# Multicentre multipole solution of the Poisson equation

## Premises and conventions

Let $\rho(\mathbf r)$ be an electron number density and define
$$
V(\mathbf r)=\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' ,\qquad \nabla^{2}V=-4\pi\rho . \tag{1}
$$
$V$ has the dimension of an inverse length. The electrostatic potential of the electrons is $\phi=-eV/(4\pi\varepsilon_0)$ with $e>0$. In Hartree atomic units $V$ is the Hartree potential energy of an electron.

The premises are these.

1. $\rho$ is locally Lipschitz continuous and $|\rho(\mathbf r)|\le C e^{-\lambda|\mathbf r|}$ with $\lambda>0$.
2. Each nucleus $A$ at $\mathbf R_A$ has a locally Lipschitz weight $w_A(\mathbf r)$ with $0\le w_A\le1$ and $\sum_A w_A(\mathbf r)=1$ everywhere. The number of nuclei is finite.
3. $Y_{lm}$ are real spherical harmonics, orthonormal on the unit sphere.

The second relation in (1) holds because the Newtonian potential of a locally Lipschitz, exponentially decaying density is twice continuously differentiable and satisfies the Poisson equation.

## Partition into atomic pieces

Define $\rho_A=w_A\rho$. Since the weights add up to one,
$$
\rho=\sum_A\rho_A,\qquad V=\sum_A V_A,\qquad V_A(\mathbf r)=\int\frac{\rho_A(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' , \tag{2}
$$
where the second equality is the linearity of the integral. Each $\rho_A$ is locally Lipschitz, as a product of two such functions. By the triangle inequality it also obeys $|\rho_A|\le C_Ae^{-\lambda|\mathbf r-\mathbf R_A|}$ with $C_A=Ce^{\lambda|\mathbf R_A|}$. Hence $\nabla^2V_A=-4\pi\rho_A$ holds for each piece separately.

From here on the origin is $\mathbf R_A$, $r$ is the distance from it and $\mathbf n=\mathbf r/r$.

$V_A$ vanishes at infinity. To see this, split the integral at $|\mathbf r-\mathbf r'|=r/2$. Inside that ball $r'\ge r/2$, so the contribution is at most
$$
C_Ae^{-\lambda r/2}\int_0^{r/2}\frac{4\pi d^2}{d}\,dd=\frac{\pi r^2}{2}\,C_Ae^{-\lambda r/2}.
$$
Outside it the contribution is at most $(2/r)\int|\rho_A|\,d^3r'$. Both bounds tend to zero, uniformly in direction.

## Reduction to radial equations

Project the piece and its potential on the sphere of radius $r$:
$$
\rho_{lm}(r)=\int Y_{lm}(\mathbf n)\rho_A(r\mathbf n)\,d\Omega,\qquad
V_{lm}(r)=\int Y_{lm}(\mathbf n)V_A(r\mathbf n)\,d\Omega . \tag{3}
$$
The label $A$ is suppressed on the radial functions. The Cauchy–Schwarz inequality gives $\int|Y_{lm}|\,d\Omega\le\sqrt{4\pi}$, and therefore
$$
|\rho_{lm}(r)|\le B e^{-\lambda r},\qquad B=\sqrt{4\pi}\,C_A . \tag{4}
$$

In spherical coordinates
$$
\nabla^2V_A=\frac1r\frac{\partial^2(rV_A)}{\partial r^2}+\frac1{r^2}\Delta_\Omega V_A .
$$
Multiply the Poisson equation by $Y_{lm}$ and integrate over the sphere. The operator $\Delta_\Omega$ is self-adjoint there and $\Delta_\Omega Y_{lm}=-l(l+1)Y_{lm}$, so
$$
\int Y_{lm}\,\Delta_\Omega V_A\,d\Omega=\int V_A\,\Delta_\Omega Y_{lm}\,d\Omega=-l(l+1)V_{lm}.
$$
With $U=rV_{lm}$, multiplication by $r$ leaves
$$
U''-\frac{l(l+1)}{r^2}U=-4\pi r\rho_{lm}(r). \tag{5}
$$
The boundary conditions follow from $V_A$. It is bounded near the origin, so $U(0)=0$. It vanishes at infinity, so $U/r\to0$ there.

## Solution by variation of parameters

The homogeneous equation has the solutions $r^{l+1}$ and $r^{-l}$. Write
$$
U=a(r)r^{l+1}+b(r)r^{-l},\qquad a'r^{l+1}+b'r^{-l}=0 .
$$
The side condition removes $a'$ and $b'$ from $U'$. Substitution into (5) then gives
$$
(l+1)a'r^l-l\,b'r^{-l-1}=-4\pi r\rho_{lm}.
$$
The side condition also says $b'=-a'r^{2l+1}$. Inserting this makes the left side $(2l+1)a'r^l$, so that
$$
a'=-\frac{4\pi}{2l+1}r^{1-l}\rho_{lm},\qquad
b'=\frac{4\pi}{2l+1}r^{l+2}\rho_{lm}.
$$
Integrate $a'$ inward from infinity and $b'$ outward from the origin. After division by $r$ the resulting particular solution is
$$
V_{lm}(r)=\frac{4\pi}{2l+1}\left[\frac1{r^{l+1}}\int_0^r\rho_{lm}(s)s^{l+2}\,ds+r^l\int_r^\infty\rho_{lm}(s)s^{1-l}\,ds\right]. \tag{6}
$$

It remains to show that no homogeneous solution must be added. Call the two terms in the bracket $P(r)$ and $Q(r)$.

- **At infinity.** By (4) the integral in $P$ stays bounded, so $P\to0$. For $s\ge r$ one has $(r/s)^l\le1$, hence $|Q|\le\int_r^\infty s|\rho_{lm}|\,ds\to0$.
- **At the origin.** Since $(s/r)^{l+1}\le1$ for $s\le r$, $|rP|\le r\int_0^r s|\rho_{lm}|\,ds\to0$. Likewise $|rQ|\le r\int_0^\infty s|\rho_{lm}|\,ds\to0$.

Thus (6) meets both boundary conditions. Any other solution of (5) differs from it by $c_1r^{l+1}+c_2r^{-l}$ in $U$. The condition at infinity requires $c_1r^l+c_2r^{-l-1}\to0$, so $c_1=0$. The condition at the origin requires $c_2r^{-l}\to0$, so $c_2=0$. Equation (6) is therefore the projection of $V_A$.

The spherical harmonics are complete, so the potential is reassembled as
$$
V(\mathbf r)=\sum_A\sum_{l=0}^{\infty}\sum_{m=-l}^{l}
V^{A}_{lm}(|\mathbf r-\mathbf R_A|)\,
Y_{lm}\!\left(\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|}\right). \tag{7}
$$
For each centre the angular series converges in the mean square on every sphere about that centre. If a piece contains no component beyond $l=L$, equation (6) shows that its potential contains none either, and the series is a finite sum.

## Evaluation on a radial grid

Let $0=r_0<r_1<\dots<r_K$ be grid points, and let $P_k,Q_k$ be the two bracket terms at $r_k$. Splitting the integrals at grid points gives
$$
P_{k+1}=\left(\frac{r_k}{r_{k+1}}\right)^{l+1}P_k+\int_{r_k}^{r_{k+1}}\left(\frac{s}{r_{k+1}}\right)^{l+1}s\rho_{lm}(s)\,ds, \tag{8}
$$
$$
Q_k=\left(\frac{r_k}{r_{k+1}}\right)^{l}Q_{k+1}+\int_{r_k}^{r_{k+1}}\left(\frac{r_k}{s}\right)^{l}s\rho_{lm}(s)\,ds. \tag{9}
$$
Equation (8) is swept outward from $P_0=0$. Equation (9) is swept inward to $r_1$, starting from $Q_K=0$ if the piece vanishes beyond $r_K$. The ratios raised to powers lie between 0 and 1, so neither sweep multiplies an earlier error by a factor above one.

There are $\sum_{l=0}^L(2l+1)=(L+1)^2$ components up to $L$. For $M$ centres the outward sweeps with $K$ interval updates each and the inward sweeps with $K-1$ thus take $M[K+(K-1)](L+1)^2$ updates, which is linear in $M$. Evaluating (7) at $g$ points per centre takes $gM^{2}(L+1)^2$ terms when every centre contributes at every point, which is quadratic in $M$.

## The field outside a piece

Define the multipole coefficients
$$
q_{lm}=\frac{4\pi}{2l+1}\int_0^\infty\rho_{lm}(s)s^{l+2}\,ds
=\frac{4\pi}{2l+1}\int r^lY_{lm}(\mathbf n)\rho_A(\mathbf r)\,d^3r . \tag{10}
$$
In (6), write the integral from $0$ to $r$ as the full integral minus the part beyond $r$. This gives the identity
$$
V_{lm}(r)=\frac{q_{lm}}{r^{l+1}}-\frac{4\pi}{(2l+1)r^{l+1}}\int_r^\infty\rho_{lm}(s)\left[s^{l+2}-r^{2l+1}s^{1-l}\right]ds. \tag{11}
$$

If $\rho_A=0$ for $r>r_c$, the integral is zero there and $V_{lm}=q_{lm}/r^{l+1}$. In that region $U=q_{lm}r^{-l}$, so the radial problem can be closed on $[0,r_c]$ by
$$
U(0)=0,\qquad r_cU'(r_c)+l\,U(r_c)=0 .
$$
These conditions fix $U$. The first excludes an added multiple of $r^{-l}$. For an added $c\,r^{l+1}$ the second gives $c(2l+1)r_c^{l+1}=0$, hence $c=0$.

If the piece has an exponential tail instead, the bracket in (11) lies between $0$ and $s^{l+2}$ for $s\ge r$. With (4),
$$
\left|V_{lm}-\frac{q_{lm}}{r^{l+1}}\right|\le\frac{4\pi B}{(2l+1)r^{l+1}}\int_r^\infty s^{l+2}e^{-\lambda s}\,ds .
$$
The right side is $e^{-\lambda r}$ times a finite sum of powers of $r$. The multipole term is then the far field up to an exponentially decaying remainder.

## Dipole and quadrupole in Cartesian form

Define the number-weighted moments about the nucleus
$$
p_i=\int x_i\rho_A\,d^3r,\qquad
\Theta_{ij}=\frac12\int(3x_ix_j-r^2\delta_{ij})\rho_A\,d^3r . \tag{12}
$$
The addition theorem states
$$
\frac{4\pi}{2l+1}\sum_mY_{lm}(\mathbf n)Y_{lm}(\mathbf n')=P_l(\mathbf n\cdot\mathbf n'),
$$
where $P_l$ is the Legendre polynomial. With (10) it gives
$$
\sum_mq_{lm}Y_{lm}(\mathbf n)=\int r'^{\,l}P_l(\mathbf n\cdot\mathbf n')\rho_A(\mathbf r')\,d^3r' .
$$
Insert $P_1(t)=t$ and $P_2(t)=(3t^2-1)/2$. The two far-field terms are
$$
V^{(1)}=\frac{\mathbf p\cdot\mathbf n}{r^2},\qquad
V^{(2)}=\frac{\sum_{ij}\Theta_{ij}n_in_j}{r^3}. \tag{13}
$$

## Illustration: the oxygen piece in water

Consider a water molecule in an oxidising process gas. The oxygen nucleus is the origin, the molecule lies in the $yz$ plane, and $z$ points from oxygen to the midpoint of the hydrogen nuclei. Let the density and the oxygen weight be invariant under $x\to-x$ and $y\to-y$. Then every moment odd in $x$ or $y$ vanishes. What remains of the dipole and quadrupole moments is $p_z$ and the diagonal elements $\Theta_{xx},\Theta_{yy},\Theta_{zz}$, whose sum is zero.

**Model density.** The valence part of the piece is modelled with one radial function and the real harmonics $Y_s=1/\sqrt{4\pi}$ and $Y_i=\sqrt{3/4\pi}\,n_i$:
$$
\rho_{\rm val}=f(r)\left[N_sY_s^2+N_xY_x^2+N_yY_y^2+N_zY_z^2+2\gamma Y_sY_z\right],\qquad
f(r)=\frac{\kappa^5}{24}r^2e^{-\kappa r}. \tag{14}
$$
Here $\int_0^\infty f r^2dr=1$. The assumed parameters are $\kappa=$ 8.5 Å$^{-1}$, $N_s=$ 1.8, $N_x=$ 2.0, $N_y=$ 1.4, $N_z=$ 1.5 and $\gamma=$ −0.3. They satisfy $\gamma^2<N_sN_z$, which makes the density non-negative. The core electrons are assumed spherical about the nucleus. They and the nuclear charge therefore contribute to $l=0$ alone and do not enter the terms computed here.

**Moments.** The radial averages are
$$
\langle r\rangle=\int_0^\infty f r^3dr=\frac5\kappa,\qquad
\langle r^2\rangle=\int_0^\infty f r^4dr=\frac{30}{\kappa^2}.
$$
For the dipole, the squared harmonics are even in $z$ and drop out. The cross term contributes $\int Y_sn_zY_z\,d\Omega=1/\sqrt3$, so
$$
p_z=\frac{2\gamma}{\sqrt3}\langle r\rangle=\frac{10\gamma}{\sqrt3\,\kappa}. \tag{15}
$$
For the quadrupole, the cross term is odd in $z$ and drops out, and the $s$ term is isotropic. For the rest, $\int n_i^2Y_j^2\,d\Omega$ equals $3/5$ for $i=j$ and $1/5$ otherwise. In $\Theta_{zz}$ the factor $3n_z^2-1$ thus averages to $4/5$ for $N_z$ and to $-2/5$ for $N_x$ and $N_y$. Hence
$$
\Theta_{zz}=\frac{\langle r^2\rangle}{5}(2{N_z}-N_x-N_y)=\frac{6}{\kappa^2}(2{N_z}-N_x-N_y), \tag{16}
$$
and the other two elements follow by cyclic exchange of $x,y,z$.

The model gives $p_z=$ −0.204 Å, $\Theta_{xx}=$ 0.0913 Å$^2$, $\Theta_{yy}=$ −0.0581 Å$^2$ and $\Theta_{zz}=$ −0.0332 Å$^2$. Multiplication by $-e$ turns $p_z$ into a charge dipole of 0.979 D along $+z$.

**Approach to the far field.** All dipole and quadrupole components share the radial function $f$. For them equation (11) becomes $V_{lm}=q_{lm}r^{-l-1}[1-\epsilon_l(\kappa r)]$ with
$$
\epsilon_l(x)=\frac1{(l+4)!}\int_x^\infty\left(t^{l+4}-x^{2l+1}t^{3-l}\right)e^{-t}\,dt .
$$
Repeated integration by parts yields
$$
\epsilon_1=e^{-x}\left(1+x+\frac{x^2}{2}+\frac{3x^3}{20}+\frac{x^4}{40}\right),
$$
$$
\epsilon_2=e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^3}{6}+\frac{x^4}{24}+\frac{x^5}{144}\right). \tag{17}
$$

| $r$ (Å) | $\epsilon_1$ | $\epsilon_2$ |
|---|---|---|
| 0.5 | 0.484 | 0.717 |
| 1 | 0.0546 | 0.137 |
| 2 | 1.24 × 10⁻⁴ | 5.93 × 10⁻⁴ |
| 4 | 6.84 × 10⁻¹¹ | 6.48 × 10⁻¹⁰ |

**Potential at a distance of 4 Å.** Equation (13) and $\phi=-eV/(4\pi\varepsilon_0)$ give the following contributions of the oxygen piece.

| Direction $\mathbf n$ | Dipole (mV) | Quadrupole (mV) | Sum (mV) |
|---|---|---|---|
| $+z$ | 183 | 7.47 | 191 |
| $-z$ | −183 | 7.47 | −176 |
| $\pm x$ | zero | −20.6 | −20.6 |
| $\pm y$ | zero | 13.1 | 13.1 |

The dipole term changes sign under $\mathbf n\to-\mathbf n$ and the quadrupole term does not. Half the difference of the two tabulated dipole-plus-quadrupole sums on the $z$ axis is therefore the dipole term at $+z$, and half their total is the quadrupole term.

The full dipole and quadrupole contributions of the oxygen piece to $\phi$ are compared with their far-field terms (13) along $+z$, as functions of $r$ with $\kappa=$ 8.5 Å$^{-1}$ and the other model parameters also held at their assumed values. Close to the nucleus the far-field terms are much too large, and further out each full curve merges with its far-field term. The quadrupole does so later than the dipole: at 1 Å it is still 14 % below its far-field term, the dipole only 5.5 %.

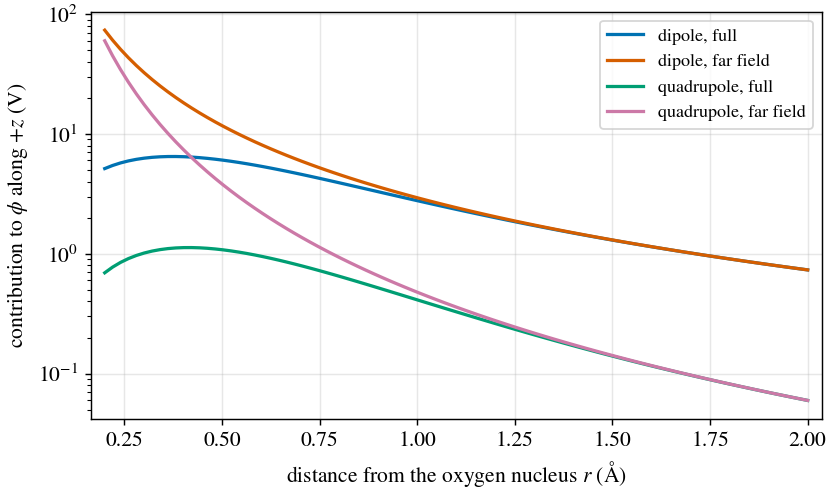

